\section{Spin--orbit coupling and crossing energy from thermal rate constants}

\subsection{Model and unknowns}

The spin-forbidden dissociation of a process gas, $\mathrm{CO_2}\to\mathrm{CO}+\mathrm{O}(^3P)$, is modelled by a linear O--C--O molecule with two potential energy surfaces, a bound singlet $U_{\mathrm S}$ and a dissociative triplet $U_{\mathrm T}$. Both are eigenvalues of the electronic Hamiltonian without spin--orbit coupling. They intersect on the seam $\Delta\equiv U_{\mathrm T}-U_{\mathrm S}=0$, whose lowest point is the minimum energy crossing point (MECP). The inverse problem is to find two parameters from thermal rate constants and from the local shape of the surfaces. One is the height $E_c$ of the MECP above the singlet minimum, without zero-point energy. The other is the coupling
\begin{equation}
V=\Bigl(\sum_{M=-1}^{1}\bigl|\langle \mathrm T,M|\hat H_{\mathrm{SO}}|\mathrm S\rangle\bigr|^2\Bigr)^{1/2}.
\label{eq:V}
\end{equation}
The triplet is taken to be orbitally non-degenerate, with three spin components of equal energy. One linear combination of these components then carries the whole coupling $V$, and the two combinations orthogonal to it do not couple to the singlet. The crossing is thus a two-state problem.

The rate law rests on four premises.
\begin{enumerate}
\item The singlet well is in thermal equilibrium (the high-pressure limit), and a molecule that leaves the crossing region outward on the triplet dissociates.
\item Motion across the seam is classical and separable from the other motions. Rotation is rigid and classical, and the vibrations in the well and along the seam are quantum harmonic oscillators.
\item Each passage through the seam follows the Landau--Zener formula, with constant $V$, constant velocity and a linear gap. Successive passages combine as probabilities.
\item The coupling is weak, so that the rate is taken to order $V^2$.
\end{enumerate}
Throughout, $\beta=1/(k_BT)$. The atomic masses are given as $m_{\mathrm C}=12$ amu and $m_{\mathrm O}=16$ amu. The singlet minimum has an assumed bond length $r_0=1.2$~\AA{} and assumed wavenumbers $\omega_j/(2\pi c)$ of $1300$, $650$ and $2400$~cm$^{-1}$ for the symmetric stretch $\omega_1$, the doubly degenerate bend $\omega_2$ and the antisymmetric stretch $\omega_3$. Every value inferred below belongs to this model.

\subsection{Data}

All data are made for the exercise and rounded as data are. The first set has the form of the output of an electronic structure calculation. The MECP is linear, with bond lengths $r_1=1.15$~\AA{} and $r_2=1.90$~\AA, where $r_2$ is the breaking bond. Table~\ref{tab:surf} lists, for each state $X=\mathrm S,\mathrm T$, the gradient $\mathbf f_X$ and the Hessian $\mathbf H_X$ in the coordinates $(r_1,r_2)$. It also lists the bending constant $K_X=\partial^2U_X/\partial\theta^2$, where $\theta$ is the deviation from linearity, in radians, in either of two perpendicular planes. By axial symmetry the bending gradients and the mixed bend--stretch derivatives vanish.

\begin{table}[ht]
\centering
\caption{Derivatives of the two surfaces at the MECP, made for the exercise. Gradients are in eV/\AA, stretching constants in eV/\AA$^2$ and bending constants in eV.}
\label{tab:surf}
\begin{tabular}{lcccccc}
\hline
State & $f_1$ & $f_2$ & $H_{11}$ & $H_{12}$ & $H_{22}$ & $K$\\
\hline
S & $-0.36$ & $3.24$ & $112$ & $1.5$ & $-4.8$ & $2.14$\\
T & $0.21$ & $-1.89$ & $118$ & $-2.1$ & $9.4$ & $0.86$\\
\hline
\end{tabular}
\end{table}

The second set consists of the $N=5$ first-order rate constants in the first two columns of Table~\ref{tab:rates}. The other two columns are results of the inversion.

\begin{table}[ht]
\centering
\caption{Rate constants made for the exercise and rounded to two figures, the reduced data $y_i$ of Eq.~\eqref{eq:line}, and the residuals (datum minus fit).}
\label{tab:rates}
\begin{tabular}{cccc}
\hline
$T_i$ (K) & $k_i$ (s$^{-1}$) & $y_i$ & residual\\
\hline
$2400$ & $9.6$ & $-19.870$ & $0.055$\\
$2700$ & $170$ & $-16.921$ & $-0.120$\\
$3000$ & $2400$ & $-14.208$ & $0.092$\\
$3300$ & $15000$ & $-12.319$ & $-0.065$\\
$3600$ & $87000$ & $-10.511$ & $0.038$\\
\hline
\end{tabular}
\end{table}

The errors are given as independent random variables of zero mean. Each $\ln k_i$ has a scatter of standard deviation $\sigma=0.10$, and all five share a calibration error of standard deviation $\sigma_{\mathrm{cal}}=0.15$. Each of the two gradient vectors has a relative error of scale with standard deviation $\sigma_f=0.05$. Each of $\mathbf H_{\mathrm S}$, $\mathbf H_{\mathrm T}$, $K_{\mathrm S}$ and $K_{\mathrm T}$ has a relative error of scale with standard deviation $\sigma_H=0.10$. Temperatures, masses, geometries, gradient directions and the parameters of the well are held fixed.

\subsection{The effective Hessian on the seam}

The MECP minimises $U_{\mathrm S}$ under the constraint $\Delta=0$, so the Lagrangian $L=U_{\mathrm S}+\lambda\Delta$ is stationary there. With $\mathbf d=\mathbf f_{\mathrm T}-\mathbf f_{\mathrm S}$ and $\Delta F=|\mathbf d|$, this condition reads
\begin{equation}
\mathbf f_{\mathrm S}=-\lambda\,\mathbf d,\qquad
\mathbf f_{\mathrm T}=(1-\lambda)\,\mathbf d,\qquad
\lambda=-\frac{\mathbf f_{\mathrm S}\cdot\mathbf d}{\Delta F^2}.
\label{eq:lambda}
\end{equation}
The gradients of Table~\ref{tab:surf} are collinear, as Eq.~\eqref{eq:lambda} requires, and give $\Delta F=5.16$~eV/\AA{} and $\lambda=0.632$.

A path that stays on the seam leaves the MECP with displacement $s\mathbf t+O(s^2)$, where $\mathbf t=(-d_2,d_1)$ is perpendicular to $\mathbf d$. On this path $U_{\mathrm S}=L$. Since the gradient of $L$ vanishes at the MECP, the $O(s^2)$ part of the displacement does not change $L$ at second order, and the energy is $E_c+\frac12s^2\,\mathbf t^{\top}\mathbf H\,\mathbf t+O(s^3)$, with $\mathbf H$ the Hessian of $L$. The same argument holds for a path along $\theta$. The effective force constants on the seam are therefore
\begin{equation}
\mathbf H=(1-\lambda)\mathbf H_{\mathrm S}+\lambda\mathbf H_{\mathrm T},\qquad
K=(1-\lambda)K_{\mathrm S}+\lambda K_{\mathrm T}.
\label{eq:Heff}
\end{equation}

For a stretching displacement $\mathbf x$ the kinetic energy is $\frac12\dot{\mathbf x}^{\top}\mathbf G^{-1}\dot{\mathbf x}$, and for each bend it is $\dot\theta^2/(2G_b)$. The elements of Wilson's matrix for the linear molecule are
\begin{equation}
\begin{gathered}
G_{11}=G_{22}=\frac1{m_{\mathrm O}}+\frac1{m_{\mathrm C}},\qquad G_{12}=-\frac1{m_{\mathrm C}},\\
G_b=\frac1{m_{\mathrm O}}\Bigl(\frac1{r_1^2}+\frac1{r_2^2}\Bigr)+\frac1{m_{\mathrm C}}\Bigl(\frac1{r_1}+\frac1{r_2}\Bigr)^2 .
\end{gathered}
\end{equation}
Define a crossing coordinate $\zeta$, a mass-weighted gap slope $g$ and a reduced mass $\mu$ by
\begin{equation}
\mathbf x=-\zeta\,\frac{\mathbf G\mathbf d}{g}+s\,\mathbf t,\qquad
g^2=\mathbf d^{\top}\mathbf G\,\mathbf d=\frac{\Delta F^2}{\mu}.
\label{eq:g}
\end{equation}
Because $\mathbf d\cdot\mathbf t=0$, the kinetic energy has no cross term and equals $\frac12\dot\zeta^2+\frac12\dot s^2\,\mathbf t^{\top}\mathbf G^{-1}\mathbf t$, where $\mathbf t^{\top}\mathbf G^{-1}\mathbf t=g^2/\det\mathbf G$. To first order the gap is $\Delta=-g\zeta$. Increasing $\zeta$ lengthens $r_2$ for the present data and is called outward. Along $\zeta$ the singlet has slope $\lambda g$ and the triplet has slope $-(1-\lambda)g$. Since $0<\lambda<1$, the singlet rises outward and the triplet falls.

The seam has one stretching mode, $j=s$, and a doubly degenerate bend, $j=b$. Their frequencies follow from Eq.~\eqref{eq:Heff}:
\begin{equation}
\begin{gathered}
\omega_j^2=(1-\lambda)\Omega_{\mathrm Sj}+\lambda\Omega_{\mathrm Tj},\\
\Omega_{Xs}=\frac{\det\mathbf G}{g^2}\,\mathbf t^{\top}\mathbf H_X\mathbf t,\qquad
\Omega_{Xb}=G_bK_X .
\end{gathered}
\label{eq:omega}
\end{equation}
The data give $\mu=6.09$ amu and wavenumbers of $1647$~cm$^{-1}$ for the stretch and $287$~cm$^{-1}$ for the bend. Both $\omega_j^2$ are positive, so the stationary point is a minimum on the seam.

\subsection{The rate law}

A molecule with kinetic energy $\epsilon$ in $\zeta$ at the seam sweeps the gap at the rate $|\dot\Delta|=g\sqrt{2\epsilon}$. The Landau--Zener probability of changing the spin state in one passage is
\begin{equation}
p=1-e^{-z},\qquad
z=\frac{2\pi V^2}{\hbar g\sqrt{2\epsilon}}=\frac{2\pi V^2}{\hbar\,\Delta F}\sqrt{\frac{\mu}{2\epsilon}} .
\label{eq:LZ}
\end{equation}
In the model the rising singlet reflects the motion outside the seam, and the triplet reflects it inside. Let $Y$ be the probability of eventual dissociation for a molecule that has just passed outward and stayed on the singlet. On its return it either falls back into the well or, with probability $p$, changes to the triplet. In the second case it is reflected and meets the seam again, where it escapes with probability $1-p$ or resumes its initial state with probability $p$. Hence $Y=p(1-p+pY)$, which gives $Y=p/(1+p)$. The probability of dissociation for each arrival from the well is
\begin{equation}
P=p+(1-p)Y=\frac{2p}{1+p}=2z+O(z^2).
\label{eq:P}
\end{equation}
The leading term $2z$ is the weak-coupling double-passage probability, to which the outward and the inward passage contribute equally.

For each state of the remaining motions, the outward flux of phase-space cells in the energy interval $d\epsilon$ is $d\epsilon/h$. Weighting this flux with the Boltzmann factor and with $P$, and summing over those states, gives
\begin{equation}
k=\frac{k_BT}{h}\,\frac{Q_{\mathrm{MECP}}}{Q_R}\,e^{-\beta E_c}\,\langle P\rangle,\qquad
\langle P\rangle=\beta\int_0^\infty P\,e^{-\beta\epsilon}\,d\epsilon ,
\label{eq:rate}
\end{equation}
where $Q_R$ is the partition function of the reactant and $Q_{\mathrm{MECP}}$ that of the seam, without the coordinate $\zeta$. With $P=2z$ and $\int_0^\infty\epsilon^{-1/2}e^{-\beta\epsilon}d\epsilon=\sqrt{\pi/\beta}$,
\begin{equation}
\langle P\rangle=\frac{4\pi^{3/2}V^2}{\hbar\,\Delta F}\sqrt{\frac{\mu}{2k_BT}} .
\label{eq:Pav}
\end{equation}

Each vibrational partition function is measured from the bottom of its own potential, $q(\omega)=[2\sinh(\beta\hbar\omega/2)]^{-1}$, in keeping with the definition of $E_c$. Translation cancels, and the three spin components are already counted in Eq.~\eqref{eq:V}. Therefore
\begin{equation}
\frac{Q_{\mathrm{MECP}}}{Q_R}=\frac{2I_c}{I_R}\,
\frac{q(\omega_s)\,q(\omega_b)^2}{q(\omega_1)\,q(\omega_2)^2\,q(\omega_3)} ,
\label{eq:Q}
\end{equation}
with the moments of inertia
\begin{equation}
I_R=2m_{\mathrm O}r_0^2,\qquad
I_c=\frac{m_{\mathrm O}m_{\mathrm C}(r_1^2+r_2^2)+m_{\mathrm O}^2(r_1+r_2)^2}{2m_{\mathrm O}+m_{\mathrm C}} .
\end{equation}
The factor 2 in Eq.~\eqref{eq:Q} is the ratio of the symmetry numbers and counts the two bonds that can break. The rotational factor is $2I_c/I_R=3.28$. Equations~\eqref{eq:rate} and \eqref{eq:Pav} combine into
\begin{equation}
k=V^2B(T)\,e^{-\beta E_c},\qquad
B(T)=\frac{\sqrt{2\pi k_BT}}{\hbar^2g}\,\frac{Q_{\mathrm{MECP}}}{Q_R},
\label{eq:B}
\end{equation}
where $B$ contains neither of the two unknowns.

\subsection{Inversion}

Both sets of data are needed. In the limit $\beta\hbar\omega\to0$ for all modes, $q\to1/(\beta\hbar\omega)$, and Eq.~\eqref{eq:B} becomes
\begin{equation}
k\simeq\frac{V^2}{g\,\omega_s\omega_b^2}\;\frac{2I_c}{I_R}\,\frac{\omega_1\omega_2^2\omega_3}{\hbar}\sqrt{2\pi\beta}\;e^{-\beta E_c}.
\label{eq:classical}
\end{equation}
In this limit, at fixed geometry, the rate constants determine $E_c$ and the combination $V^2/(g\omega_s\omega_b^2)$, but cannot separate its factors. Table~\ref{tab:surf} supplies $g$, $\omega_s$ and $\omega_b$. The fit below uses the quantum partition functions of Eq.~\eqref{eq:Q}.

Choose the reference energy $V_0=hc\times1\,\mathrm{cm}^{-1}$ and write $\ell=\ln(V/V_0)$. The logarithm of Eq.~\eqref{eq:B} is linear in the unknowns:
\begin{equation}
y_i\equiv\ln\frac{k_i}{V_0^2B(T_i)}=2\ell-\beta_iE_c+\text{error}.
\label{eq:line}
\end{equation}
The scatter is the same at every temperature, so the estimates are taken to minimise $\chi^2=\sigma^{-2}\sum_i(y_i-2\ell+\beta_iE_c)^2$. Let a bar denote the mean over the $N$ points, and let $W=\sum_i(\beta_i-\bar\beta)^2$. The condition $\partial\chi^2/\partial\ell=0$ gives $2\ell=\bar y+\bar\beta E_c$. Inserting this in $\partial\chi^2/\partial E_c=0$ gives $WE_c=-\sum_i(\beta_i-\bar\beta)y_i$. Both estimates are thus weighted sums of the reduced data:
\begin{equation}
\begin{aligned}
\hat E_c&=\sum_iu_iy_i, & u_i&=-\frac{\beta_i-\bar\beta}{W},\\
\hat\ell&=\sum_iw_iy_i, & w_i&=\frac12\Bigl(\frac1N+\bar\beta u_i\Bigr).
\end{aligned}
\label{eq:est}
\end{equation}
The weights obey $\sum_iu_i=0$, $\sum_iw_i=\frac12$ and $\sum_iu_i^2=1/W$.

The temperatures of Table~\ref{tab:rates} give $\bar\beta=3.95$~eV$^{-1}$ and $W=1.63$~eV$^{-2}$, and the reduced data have the mean $\bar y=-14.766$. The estimates are
\begin{equation}
\hat E_c=5.817\ \mathrm{eV},\qquad
\hat V/(hc)=60.4\ \mathrm{cm}^{-1}.
\label{eq:fit}
\end{equation}
The minimum of $\chi^2$ is $3.16$, against an expectation value of $N-2=3$. At $3000$~K the fitted coupling gives $\langle P\rangle=0.0128$, the ratio of partition functions is $16.1$, and Eq.~\eqref{eq:rate} returns $k=2190$~s$^{-1}$.

\subsection{Propagation of errors}

\paragraph{Scatter of the rate constants.}
Independent errors of variance $\sigma^2$ in the $y_i$ give the variances $\sigma^2\sum_iu_i^2$ and $\sigma^2\sum_iw_i^2$ and the covariance $\sigma^2\sum_iu_iw_i=\sigma^2\bar\beta/(2W)$. The standard deviations and the correlation coefficient are
\begin{equation}
\sigma_E=\frac{\sigma}{\sqrt W},\qquad
\sigma_\ell=\frac{\sigma}{2}\sqrt{\frac1N+\frac{\bar\beta^2}{W}},\qquad
\rho=\frac{\bar\beta}{\sqrt{\bar\beta^2+W/N}} .
\label{eq:scatter}
\end{equation}
Their values are $\sigma_E=0.078$~eV, $\sigma_\ell=0.156$ and $\rho=0.990$. The correlation is positive because a higher crossing is compensated by a stronger coupling. The combination $2\hat\ell-\bar\beta\hat E_c=\bar y$ has the standard deviation $\sigma/\sqrt N=0.045$, and it is uncorrelated with $\hat E_c$ because $\sum_iu_i=0$. It follows that
\begin{equation}
4\sigma_\ell^2=\frac{\sigma^2}{N}+\bar\beta^2\sigma_E^2 .
\label{eq:split}
\end{equation}
The second term, which comes from extrapolating the line \eqref{eq:line} to $\beta=0$, makes up a fraction $0.98$ of this variance.

The five reduced data $y_i$, plotted against $\beta$, cover only the range from 3.22 to 4.84~eV$^{-1}$, far from the intercept $2\hat\ell=8.20$ at $\beta=0$ that fixes the coupling. The line is the fit of Eq.~\eqref{eq:line}, with slope $-\hat E_c=-5.817$~eV and with $g$, $\omega_s$ and $\omega_b$ held at the values derived from Table~\ref{tab:surf}. It passes through $(\bar\beta,\bar y)$, so an error in its slope reaches the intercept multiplied by the distance $\bar\beta=3.95$~eV$^{-1}$.

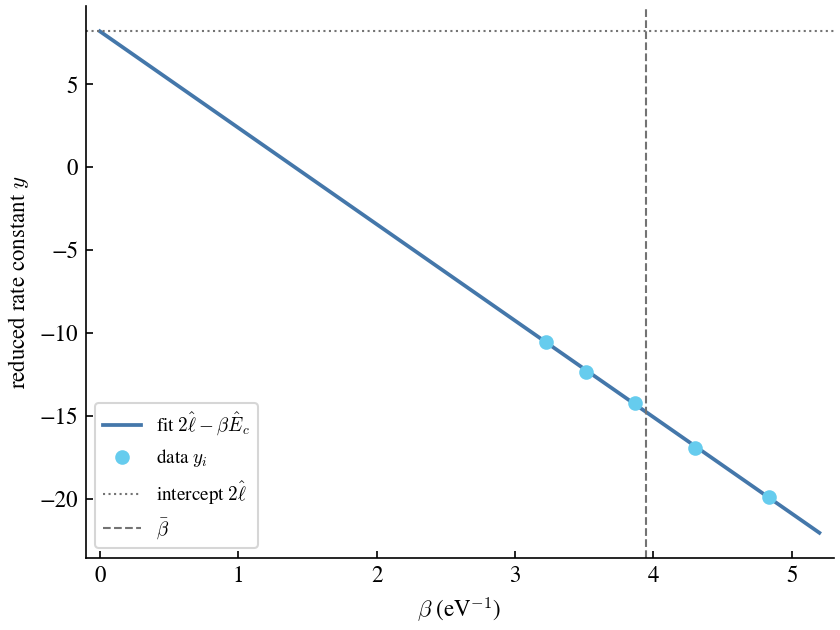

\paragraph{Errors common to all temperatures.}
A calibration error $\kappa$ in $\ln k$ and errors in $g$, $\omega_s$ and $\omega_b$ move all the $y_i$ together. Differentiating $q$ gives $\partial\ln q/\partial\ln\omega=-C$, where $C=(\beta\hbar\omega/2)\coth(\beta\hbar\omega/2)$. Let $C_{ji}$ be its value for mode $j$ at temperature $T_i$, and let $n_s=1$ and $n_b=2$ be the degeneracies. To first order,
\begin{equation}
\delta y_i=\kappa+\delta\ln g+\sum_jn_jC_{ji}\,\delta\ln\omega_j .
\end{equation}
The weights of Eq.~\eqref{eq:est} turn this into
\begin{equation}
\begin{aligned}
\delta\hat\ell&=\tfrac12(\kappa+\delta\ln g)+\sum_jA_j\,\delta\ln\omega_j, & A_j&=n_j\sum_iw_iC_{ji},\\
\delta\hat E_c&=\sum_jD_j\,\delta\ln\omega_j, & D_j&=n_j\sum_iu_iC_{ji}.
\end{aligned}
\label{eq:sens}
\end{equation}
A calibration error therefore leaves $\hat E_c$ unchanged and contributes $\sigma_{\mathrm{cal}}/2$ to the standard deviation of $\hat\ell$. The frequency coefficients are $A_s=0.473$, $A_b=0.998$, $D_s=-27.4$~meV and $D_b=-1.70$~meV. In the classical limit $C\to1$, so that $A_j\to n_j/2$ and $D_j\to0$, in agreement with Eq.~\eqref{eq:classical}.

\paragraph{Gradients and force constants.}
The gradients enter twice: they fix $g$, and through $\lambda$ they fix the mixture of Hessians. Multiply $\mathbf f_X$ by $1+\eta_X$. By Eq.~\eqref{eq:lambda}, $\mathbf d$ keeps its direction and is multiplied by $1+\lambda\eta_{\mathrm S}+(1-\lambda)\eta_{\mathrm T}$. The $\Omega_{Xj}$ do not depend on the length of $\mathbf d$ and are unchanged, while to first order
\begin{equation}
\delta\ln g=\lambda\eta_{\mathrm S}+(1-\lambda)\eta_{\mathrm T},\qquad
\delta\lambda=\lambda(1-\lambda)(\eta_{\mathrm S}-\eta_{\mathrm T}).
\end{equation}
The errors of the force constants multiply $\Omega_{Xj}$ by $1+\xi_{Xj}$. Define the triplet share of each squared frequency, $\phi_j=\lambda\Omega_{\mathrm Tj}/\omega_j^2$, which here is $\phi_s=0.642$ and $\phi_b=0.408$. Varying Eq.~\eqref{eq:omega} and using $\lambda(1-\lambda)(\Omega_{\mathrm Tj}-\Omega_{\mathrm Sj})/\omega_j^2=\phi_j-\lambda$ gives
\begin{equation}
2\,\delta\ln\omega_j=(1-\phi_j)\xi_{\mathrm Sj}+\phi_j\xi_{\mathrm Tj}+(\phi_j-\lambda)(\eta_{\mathrm S}-\eta_{\mathrm T}).
\end{equation}
Insert these variations in Eq.~\eqref{eq:sens}, collect the coefficient of each independent error, and add the squares. With $\Gamma=\frac12\sum_jA_j(\phi_j-\lambda)$ and $\Lambda=\frac12\sum_jD_j(\phi_j-\lambda)$, the gradients contribute
\begin{equation}
\begin{aligned}
\operatorname{var}_f\hat\ell&=\sigma_f^2\Bigl[\Bigl(\frac\lambda2+\Gamma\Bigr)^2+\Bigl(\frac{1-\lambda}2-\Gamma\Bigr)^2\Bigr],\\
\operatorname{var}_f\hat E_c&=2\sigma_f^2\Lambda^2,
\end{aligned}
\end{equation}
and the force constants contribute
\begin{equation}
\begin{aligned}
\operatorname{var}_H\hat\ell&=\frac{\sigma_H^2}{4}\sum_jA_j^2\bigl[(1-\phi_j)^2+\phi_j^2\bigr],\\
\operatorname{var}_H\hat E_c&=\frac{\sigma_H^2}{4}\sum_jD_j^2\bigl[(1-\phi_j)^2+\phi_j^2\bigr].
\end{aligned}
\end{equation}

\begin{table}[ht]
\centering
\caption{Standard deviations of the estimates by source of error. The total is the root of the sum of squares.}
\label{tab:budget}
\begin{tabular}{lcc}
\hline
Source & $\hat\ell$ & $\hat E_c$ (meV)\\
\hline
Scatter of the rate constants & $0.156$ & $78.4$\\
Calibration & $0.075$ & $0$\\
Gradients & $0.018$ & $0.003$\\
Force constants & $0.040$ & $1.0$\\
\hline
Total & $0.179$ & $78.4$\\
\hline
\end{tabular}
\end{table}

Table~\ref{tab:budget} shows that the scatter is the largest source of error for both parameters. The result of the inversion is $E_c=(5.82\pm0.08)$~eV and $V/(hc)=60$~cm$^{-1}$. One standard deviation in $\ell$ on either side spans couplings from $51$ to $72$~cm$^{-1}$.

\subsection{Sensitivity to the model and to a further datum}

\paragraph{Weak coupling.}
The parameter $z$ diverges as $\epsilon\to0$, so the fourth premise has to be checked after the thermal average. Put $\epsilon=x^2/\beta$, so that $z=a/x$ with $a=2\pi V^2/(\hbar g\sqrt{2k_BT})$. Equation~\eqref{eq:Pav} then reads $\langle P\rangle=2a\sqrt\pi$, and the average of the full probability \eqref{eq:P} differs from it by the factor
\begin{equation}
R=\frac1{a\sqrt\pi}\int_0^\infty\frac{2\,(1-e^{-a/x})}{2-e^{-a/x}}\;x\,e^{-x^2}\,dx .
\end{equation}
Since $P<2p<2z$, this factor is less than one. With the coupling of Eq.~\eqref{eq:fit}, quadrature gives $R=0.967$ at $2400$~K and $R=0.972$ at $3600$~K. Replacing $y_i$ by $y_i-\ln R(T_i)$ in Eq.~\eqref{eq:est} is the first step of an iterative fit with the full probability. It changes $\hat\ell$ by $0.0093$ and $\hat E_c$ by $-3.2$~meV. Each shift is less in magnitude than a fifth of the corresponding total standard deviation.

\paragraph{Choice of Hessian.}
Suppose the singlet force constants are used in place of Eq.~\eqref{eq:Heff}, which amounts to ignoring the curvature of the seam. The bending wavenumber becomes $363$~cm$^{-1}$ and the stretching wavenumber $1622$~cm$^{-1}$. Repeating the fit gives $E_c=5.817$~eV and $V/(hc)=76.0$~cm$^{-1}$. The shift of $\hat\ell$, $0.23$, exceeds its total standard deviation, yet $\chi^2$ changes by less than $1/100$. The residuals thus give no warning of the wrong Hessian: as in Eq.~\eqref{eq:classical}, the change of $\omega_s\omega_b^2$ is absorbed by $V^2$.

\paragraph{An independent crossing energy.}
By Eq.~\eqref{eq:split}, further information on $E_c$ also sharpens $V$. Let an independent value $E_x=5.85$~eV with standard deviation $\sigma_x=0.03$~eV be given, again made for the exercise, and hold the data of Table~\ref{tab:surf} fixed. Adding $(E_c-E_x)^2/\sigma_x^2$ to $\chi^2$ leaves the condition for $\ell$ unchanged, and the new minimum lies at
\begin{equation}
\tilde E_c=\tilde\sigma_E^2\Bigl(\frac{\hat E_c}{\sigma_E^2}+\frac{E_x}{\sigma_x^2}\Bigr),\qquad
\frac1{\tilde\sigma_E^2}=\frac1{\sigma_E^2}+\frac1{\sigma_x^2},\qquad
\tilde\ell=\tfrac12\bigl(\bar y+\bar\beta\tilde E_c\bigr).
\end{equation}
This gives $\tilde E_c=(5.846\pm0.028)$~eV and $\tilde V/(hc)=63.9$~cm$^{-1}$. The mean $\bar y$ is uncorrelated with both $\hat E_c$ and $E_x$, so Eq.~\eqref{eq:split} holds with $\tilde\sigma_E$ in place of $\sigma_E$. The statistical standard deviation of $\ell$ falls from $0.156$ to $0.060$, which is below the contribution $0.075$ from the calibration of the rate constants.